# Surface-stress contraction in a free film and in a small sphere

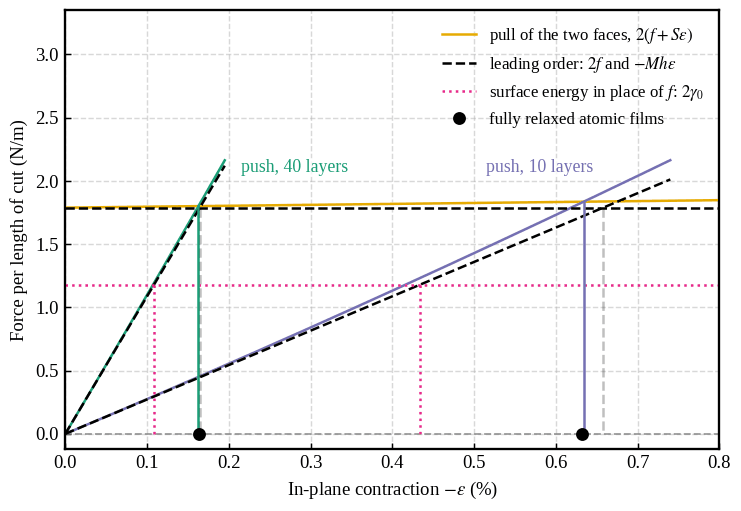

The lattice contraction of a small metal sphere is usually estimated from the Laplace pressure. A free-standing film obeys the same force balance, but a film as thick as the sphere is wide need not contract by the same amount.

The figure shows the balance for (001) films of a model fcc metal with nearest-neighbour interactions. It is a static lattice and represents no particular element. On any cut through the film, the two faces pull inward with surface stress $f$ each, and the compressed interior pushes back. The film settles where the solid push line meets the yellow line. The black dots, from atomic films relaxed without reference to this construction, lie at the feet of those crossings.

## What carries over

Cut a sphere of diameter $D$ through its centre. The surface pulls along the perimeter and the interior pushes over the disc. To leading order, with $\varepsilon$ the in-plane strain of the film or the linear strain of the sphere,

$$\varepsilon_\text{film}=-\frac{2f}{Mh},\qquad \varepsilon_\text{sphere}=-\frac{4f}{3KD}.$$

Here $h$ is the number of layers times the bulk layer spacing, $M$ the biaxial modulus and $K$ the bulk modulus. The sphere is idealised: it has the same isotropic $f$ everywhere, with no facets or edges.

In both bodies the force comes from $f$, the cost of stretching existing surface, and not from the surface energy $\gamma_0$, the cost of making new surface. The magenta construction shows the price of confusing them. Compare each dotted drop with the grey dashed drop of the same film: the contraction comes out about a third too small at 10 layers and at 40. The ratio is $\gamma_0/f$, so thickness does not cure the error, and the idealised sphere inherits it unchanged.

## What changes

Set $D=h$. Per length of surface line, the sphere's cut has only half as much interior to push back. That interior, however, is squeezed from all sides, while the film is free to expand along its normal. For a cubic crystal

$$\frac{M}{3K}=1-\frac{C_{12}}{C_{11}},$$

which is 0.30 here, since $C_{12}/C_{11}=0.70$. The two factors combine to

$$\frac{\varepsilon_\text{sphere}}{\varepsilon_\text{film}}=2\left(1-\frac{C_{12}}{C_{11}}\right)=0.60.$$

To place the sphere on the figure, take the grey dashed drop for 10 layers and go three fifths of the way out from the origin. The mark falls just below 0.4 %, to the left even of the magenta drop for that film. Geometry alone has shifted the strain by more than the exchange of $f$ for $\gamma_0$ did.

The sphere has three times the surface per volume, yet the smaller linear strain. The surface-to-volume ratio governs the volume change instead. The film's volume strain is $2\varepsilon_\text{film}(1-C_{12}/C_{11})=0.60\,\varepsilon_\text{film}$, and the sphere's is $3\times0.60\,\varepsilon_\text{film}=1.80\,\varepsilon_\text{film}$, three times as large.

The order of the linear strains depends on the material. They are equal at $C_{12}/C_{11}=1/2$, which for an isotropic solid means a Poisson's ratio of 1/3. Below that value the sphere contracts more than the film.

## What can be neglected, and where

The nonlinear terms are the small effect. At 10 layers the purple push line bends above its dashed Hooke line, which reduces the contraction, while the yellow line rises above $2f$, which increases it. At the grey dashed drop the first gap is roughly twice the second, so the full crossing lies to the left, by about 4 % of the strain. At 40 layers the shift is about 1 %, and the two drops nearly merge. It continues to fall as $1/h$.

This correction should not be copied to the sphere, because compression from all sides samples a different combination of third-order elastic constants.

At 10 layers the definition of size matters more than the nonlinearity. Measuring $h$ between the outermost atomic planes removes one spacing in ten and raises the leading estimate by about 11 %, although the film's actual strain is unchanged. A film–sphere comparison at this size is therefore uncertain at the ten-percent level. The 40 % geometric difference survives that uncertainty; a 4 % refinement does not. By 40 layers, one spacing changes the estimate by less than 3 %, while the geometric factor and $\gamma_0/f$ remain at full size.